# Larsen's two-phonon correction to the Lee–Low–Pines polaron, in a model with two phonon modes

A Fröhlich polaron whose phonons are emitted independently has the energy $-\alpha$ in units of the phonon energy. Adding correlated phonon pairs lowers it by an amount proportional to $\alpha^2$. Two phonon modes are enough to see where this term comes from and why the recoil cross term $2\mathbf k\cdot\mathbf k'$ has to stay in the pair energy. Cover the text below each **Predict** until you have written down an answer.

## 1. Units and Hamiltonian

Energies are in units of the phonon energy $\hbar\omega$, lengths in units of $\ell=\sqrt{\hbar/(2m_b\omega)}$, with band mass $m_b$. The electron's kinetic energy is then $p^2$. All phonons have the same frequency, and the couplings are real with $V_{\mathbf k}=V_{-\mathbf k}$:

$$H=p^2+\sum_{\mathbf k}a^\dagger_{\mathbf k}a_{\mathbf k}+\sum_{\mathbf k}V_{\mathbf k}\left(a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+a^\dagger_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r}\right).$$

The total momentum is conserved, and we take it to be zero. The first Lee–Low–Pines transformation removes the electron coordinate. With $N=\sum a^\dagger_{\mathbf k}a_{\mathbf k}$ and $\mathbf Q=\sum\mathbf k\,a^\dagger_{\mathbf k}a_{\mathbf k}$,

$$h=N+\mathbf Q^2+\sum_{\mathbf k}V_{\mathbf k}(a_{\mathbf k}+a^\dagger_{\mathbf k}).$$

The term $\mathbf Q^2$ is the electron's recoil energy: the electron carries momentum $-\mathbf Q$.

The second transformation shifts each oscillator, $a_{\mathbf k}\to a_{\mathbf k}+f_{\mathbf k}$, with

$$f_{\mathbf k}=-\frac{V_{\mathbf k}}{1+k^2}.$$

**Predict.** What happens to $\mathbf Q$ under this shift, and which part vanishes by symmetry?

**Answer.** It becomes $\mathbf Q+\mathbf L+\sum\mathbf k f_{\mathbf k}^2$, with $\mathbf L=\sum\mathbf k f_{\mathbf k}(a_{\mathbf k}+a^\dagger_{\mathbf k})$. The last sum is zero because $f_{\mathbf k}=f_{-\mathbf k}$.

Now put $(\mathbf Q+\mathbf L)^2$ into normal order. The terms linear in $a$ and $a^\dagger$ have the coefficient $(1+k^2)f_{\mathbf k}+V_{\mathbf k}=0$. What remains is

$$h'=E_1+H_0+W_{\rm pair}+W_{\rm hop}+W_3,$$

with

$$E_1=-\sum_{\mathbf k}\frac{V_{\mathbf k}^2}{1+k^2},\qquad H_0=N+\mathbf Q^2,$$

$$W_{\rm pair}=\sum_{\mathbf k\mathbf k'}\mathbf k\cdot\mathbf k' f_{\mathbf k}f_{\mathbf k'}\left(a^\dagger_{\mathbf k}a^\dagger_{\mathbf k'}+a_{\mathbf k}a_{\mathbf k'}\right),$$

$$W_{\rm hop}=2\sum_{\mathbf k\mathbf k'}\mathbf k\cdot\mathbf k' f_{\mathbf k}f_{\mathbf k'}\,a^\dagger_{\mathbf k}a_{\mathbf k'},$$

$$W_3=2\sum_{\mathbf k\mathbf k'}\mathbf k\cdot\mathbf k' f_{\mathbf k'}\left(a^\dagger_{\mathbf k}a^\dagger_{\mathbf k'}a_{\mathbf k}+a^\dagger_{\mathbf k}a_{\mathbf k}a_{\mathbf k'}\right).$$

The Lee–Low–Pines state is the vacuum of the shifted oscillators, with energy $E_1$.

## 2. Adding the pairs

**Predict.** Which of the three $W$ terms act on the vacuum without giving zero?

**Answer.** $W_{\rm pair}$ alone. The other two have an annihilation operator on the right in every term. The first phonons to be added to the vacuum therefore come in pairs.

Take the trial state

$$|\Psi\rangle=|0\rangle+\tfrac12\sum_{\mathbf k\mathbf k'}b_{\mathbf k\mathbf k'}\,a^\dagger_{\mathbf k}a^\dagger_{\mathbf k'}|0\rangle,\qquad b_{\mathbf k\mathbf k'}=b_{\mathbf k'\mathbf k}.$$

A pair has the unperturbed energy

$$D_{\mathbf k\mathbf k'}=2+(\mathbf k+\mathbf k')^2,$$

two quanta plus the recoil from their combined momentum. With $b$ of order $V^2$, the energy relative to $E_1$ is, through order $V^4$,

$$\sum_{\mathbf k\mathbf k'}\left(2\,\mathbf k\cdot\mathbf k' f_{\mathbf k}f_{\mathbf k'}\,b_{\mathbf k\mathbf k'}+\tfrac12 D_{\mathbf k\mathbf k'}b_{\mathbf k\mathbf k'}^2\right).$$

Setting the derivative with respect to $b_{\mathbf k\mathbf k'}$ to zero gives

$$b_{\mathbf k\mathbf k'}=-\frac{2\,\mathbf k\cdot\mathbf k' f_{\mathbf k}f_{\mathbf k'}}{2+(\mathbf k+\mathbf k')^2},$$

$$\boxed{\;\delta E=-2\sum_{\mathbf k\mathbf k'}\frac{(\mathbf k\cdot\mathbf k')^2f_{\mathbf k}^2f_{\mathbf k'}^2}{2+(\mathbf k+\mathbf k')^2}\;}$$

**Predict.** A trial state gives an upper bound. Can a better state change the $V^4$ term?

**Answer.** No, as counting orders shows. Write the ground state as $|0\rangle+\psi_1+\psi_2+\psi_3+\dots$, where $\psi_n$ contains $n$ phonons. Projecting the Schrödinger equation on the vacuum gives

$$E-E_1=\langle0|W_{\rm pair}|\psi_2\rangle.$$

- $W_{\rm pair}$ and $W_{\rm hop}$ are of order $V^2$, and $W_3$ is of order $V$.
- $W_{\rm pair}$ makes $\psi_2$ of order $V^2$.
- $W_3$ turns $\psi_2$ into $\psi_1$ and $\psi_3$, both of order $V^3$.
- Their action back on $\psi_2$, and that of $W_{\rm hop}$ within $\psi_2$, changes it at order $V^4$.

The energy therefore changes next at order $V^6$. The boxed expression is the complete $V^4$ term of the perturbation series at zero total momentum.

## 3. The smallest model

We want as few modes as possible, with nonzero wave number and coupling, and with $\sum\mathbf k f_{\mathbf k}^2=0$.

**Predict.** Is one mode enough?

**Answer.** No. One mode gives $k f^2\ne0$. Two modes with wave numbers $+k$ and $-k$ and equal coupling $V$ satisfy the condition.

Place the electron on a line. With $n_1$ and $n_2$ phonons in the two modes and $q=k^2$,

$$h=n_1+n_2+q\,(n_1-n_2)^2+V\left(a_1+a_1^\dagger+a_2+a_2^\dagger\right).$$

The independent-phonon energy is $-g$, where

$$g=\frac{2V^2}{1+q},\qquad f^2=\frac{V^2}{(1+q)^2}=\frac{g}{2(1+q)}.$$

Here $g$ plays the part of $\alpha$: the Lee–Low–Pines energy is $-g$ in this model and $-\alpha$ in the Fröhlich continuum.

**Predict.** The pair states are $|2,0\rangle$, $|1,1\rangle$ and $|0,2\rangle$. Which of them costs the least energy?

**Answer.** $|1,1\rangle$. Its phonons have opposite momenta, so the electron does not recoil and $D=2$. The other two have net wave number $\pm2k$ and $D=2+4q$.

Set $q=1$, so that $f^2=g/4$. Second-order perturbation theory gives each state's share as the squared matrix element divided by $D$:

| Pair state | Net wave number | $\langle\text{pair}\vert W_{\rm pair}\vert0\rangle$ | $D$ | Lowering |
|---|---|---|---|---|
| $\vert2,0\rangle$ | $+2$ | $\sqrt2\,g/4$ | 6 | $g^2/48$ |
| $\vert1,1\rangle$ | $0$ | $-g/2$ | 2 | $g^2/8$ |
| $\vert0,2\rangle$ | $-2$ | $\sqrt2\,g/4$ | 6 | $g^2/48$ |

The sum is

$$\delta E=-\frac{g^2}{6}.$$

Three quarters of the lowering comes from the pair with opposite momenta. The corrected state, before normalization, is

$$|0\rangle+\frac g4\,|1,1\rangle-\frac{\sqrt2\,g}{24}\left(|2,0\rangle+|0,2\rangle\right).$$

The opposite signs are the correlation: relative to independent emission, opposite momenta are favoured and equal momenta are suppressed.

For any $q$, the boxed sum has four ordered terms. Two have $D=2+4q$ and two have $D=2$, so

$$\delta E=-2q^2f^4\left(\frac{2}{2+4q}+\frac22\right)=-\frac{q^2}{(1+q)(1+2q)}\,g^2.$$

## 4. Dropping the cross term

Suppose the pair energy is replaced by $2+k^2+k'^2$, without $2\mathbf k\cdot\mathbf k'$.

**Predict.** For $q=1$ the states with $D=6$ become cheaper and the state with $D=2$ becomes dearer. Do the two errors cancel?

**Answer.** No. All three states now have $D=4$, and the lowering becomes

$$\frac{g^2}{16}+2\cdot\frac{g^2}{32}=\frac{g^2}{8}.$$

This is smaller than $g^2/6$. For any $q$ the approximate lowering is $q^2g^2/(1+q)^3$, and the ratio of the full lowering to the approximate one is

$$\frac{(1+q)^2}{1+2q}=1+\frac{q^2}{1+2q}>1.$$

The same ordering holds for the general sum. Let $A=2+k^2+k'^2$ and $u=\mathbf k\cdot\mathbf k'$. The weight $u^2f_{\mathbf k}^2f_{\mathbf k'}^2$ is unchanged when $\mathbf k'\to-\mathbf k'$, so the two denominators can be averaged:

$$\frac12\left(\frac1{A+2u}+\frac1{A-2u}\right)=\frac{A}{A^2-4u^2}\ge\frac1A.$$

Both denominators are positive. The gain from opposite momenta outweighs the loss from parallel momenta, so dropping the cross term makes the lowering too small.

## 5. Check against diagonalization

The two-mode Hamiltonian $h$ can be diagonalized directly, without shifting the oscillators. Keep eight levels per mode, from 0 to 7 phonons, and set $q=1$, so that $V=\sqrt g$. Call the lowest eigenvalue $E(g)$.

**Predict.** To what value should $c(g)=-[E(g)+g]/g^2$ tend as $g\to0$?

**Answer.** To $1/6$, or 0.16667. The next term of $c(g)$ is linear in $g$, and the combination $2c(g/2)-c(g)$ removes it. With $g$ = 0.01, this combination gives 0.16667.

At an assumed coupling $g$ = 0.5, the energies in units of $\hbar\omega$ are:

| Level of treatment | Energy |
|---|---|
| Independent phonons, $-g$ | -0.50000 |
| With pairs, $-g-g^2/6$ | -0.54167 |
| Diagonalization | -0.54262 |

The last two rows differ because the middle one stops at order $g^2$.

## 6. From two modes to the Fröhlich continuum

In three dimensions, with volume $\Omega$, the Fröhlich coupling is

$$V_{\mathbf k}^2=\frac{4\pi\alpha}{\Omega k^2}.$$

For a function $G(\mathbf k)$ with angular average $\langle G\rangle$, the sum over modes becomes

$$\sum_{\mathbf k}f_{\mathbf k}^2\,G(\mathbf k)=\frac{2\alpha}{\pi}\int_0^\infty\frac{\langle G\rangle\,dk}{(1+k^2)^2}.$$

Taking $G=1+k^2$ gives $E_1=-\alpha$. Write the pair correction as $\delta E=-C\alpha^2$.

**Without the cross term.** The angular average of $(\mathbf k\cdot\mathbf k')^2$ is $k^2k'^2/3$, so

$$C_{\rm drop}=\frac{8}{3\pi^2}\int_0^\infty\!\!\int_0^\infty\frac{x^2y^2\,dx\,dy}{(1+x^2)^2(1+y^2)^2(2+x^2+y^2)}.$$

With $s=\sqrt{2+x^2}$, the $y$ integral is $\pi/[4(1+s)^2]$. Since $(s+1)(s-1)=1+x^2$,

$$\frac1{(1+s)^2}=\frac{3+x^2-2s}{(1+x^2)^2}.$$

The remaining integrals are

$$\int_0^\infty\frac{x^2(3+x^2)}{(1+x^2)^4}\,dx=\frac\pi8,\qquad\int_0^\infty\frac{x^2\sqrt{2+x^2}}{(1+x^2)^4}\,dx=\frac16,$$

the second by the substitution $x/\sqrt{2+x^2}=\tan\theta$. Hence

$$C_{\rm drop}=\frac{8}{3\pi^2}\cdot\frac\pi4\left(\frac\pi8-\frac13\right)=\frac1{12}-\frac{2}{9\pi},$$

which is 0.01260.

**With the cross term.** Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf k'$, and let $w=2kk'/A$. The angular average is

$$\frac12\int_{-1}^{1}\frac{\mu^2\,d\mu}{A(1+w\mu)}=\frac{1}{Aw^2}\left(\frac{\operatorname{artanh}w}{w}-1\right).$$

Substituting $k=\tan\theta$ and $k'=\tan\varphi$ gives

$$C=\frac{2}{\pi^2}\int_0^{\pi/2}\!\!\int_0^{\pi/2}(\cos^2\theta+\cos^2\varphi)\left(\frac{\operatorname{artanh}w}{w}-1\right)d\theta\,d\varphi,$$

$$w=\frac{2\sin\theta\cos\theta\,\sin\varphi\cos\varphi}{\cos^2\theta+\cos^2\varphi}.$$

Numerical integration gives $C$ = 0.01592.

**Predict.** Which features of the two-mode model carry over, and which number has to change?

**Answer.** The pair formula and the ordering carry over. The coefficient changes, because the continuum sums over all wave numbers and angles:

| Quantity | Two modes, $q=1$ | Fröhlich continuum |
|---|---|---|
| Independent-phonon energy | $-g$ | $-\alpha$ |
| Full pair coefficient | 0.1667 | 0.01592 |
| Coefficient without cross term | 0.1250 | 0.01260 |
| Ratio of full to approximate | 1.33 | 1.26 |

## 7. An energy scale for a CdS-based model

Take an isotropic Fröhlich model with the compiled dielectric constants of CdS, $\varepsilon_0$ = 8.42 and $\varepsilon_\infty$ = 5.3 (Rakita 2019, 300 K). Assume $\alpha$ = 0.5 and a phonon energy of 40 meV. The definition of the coupling constant,

$$\alpha=\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_0}\right)\sqrt{\frac{m_b}{m_e}\,\frac{\mathrm{Ry}}{\hbar\omega}},$$

where Ry is the Rydberg energy and $m_e$ the free-electron mass, then fixes the model's band mass at 0.150 $m_e$ and its length unit $\ell$ at 2.52 nm.

**Predict.** Is the pair correction nearer to one tenth or to one hundredth of the independent-phonon energy?

**Answer.** The ratio is $C\alpha$ = 0.00796, so it is nearer to one hundredth. The energies are:

- independent phonons: −20 meV;
- full pair correction: −0.159 meV;
- pair correction without the cross term: −0.126 meV.

These energies belong to the model with the assumed $\alpha$ and phonon energy.

## 8. Try it yourself

**Problem 1.** Find both pair coefficients of the two-mode model for $q=2$.

*Solution.* The full coefficient is $4/(3\cdot5)=4/15$. Without the cross term it is $4/3^3=4/27$. Their ratio is $9/5$.

**Problem 2.** What happens to the two coefficients as $q\to\infty$ at fixed $g$?

*Solution.* The full coefficient tends to $1/2$ and the approximate one to zero. The state $|1,1\rangle$ keeps $D=2$ however large $q$ is, because its phonon momenta cancel. Without the cross term, it is charged a recoil energy $2q$ that the electron never has.

How much of the pair lowering is lost without the cross term as the recoil grows? The plot shows both coefficients $-\delta E/g^2$ of the two-mode model against $q$. They nearly agree at small $q$, but then the full coefficient climbs towards $1/2$, while the approximate one peaks at $q=2$ and falls back towards zero.

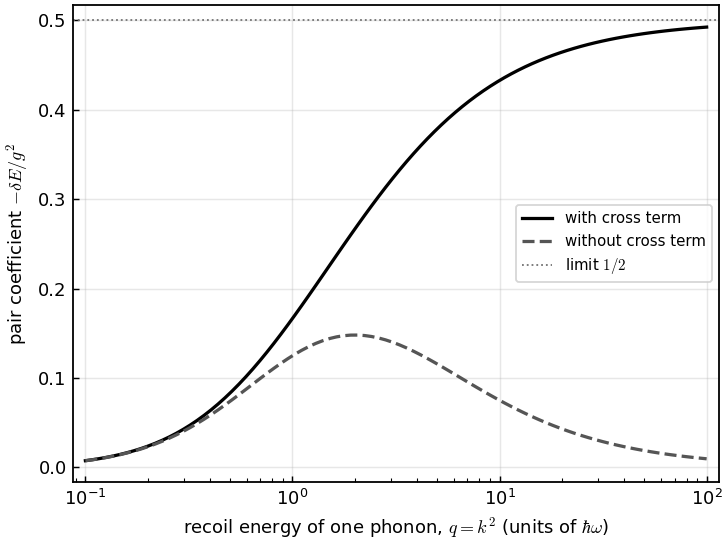

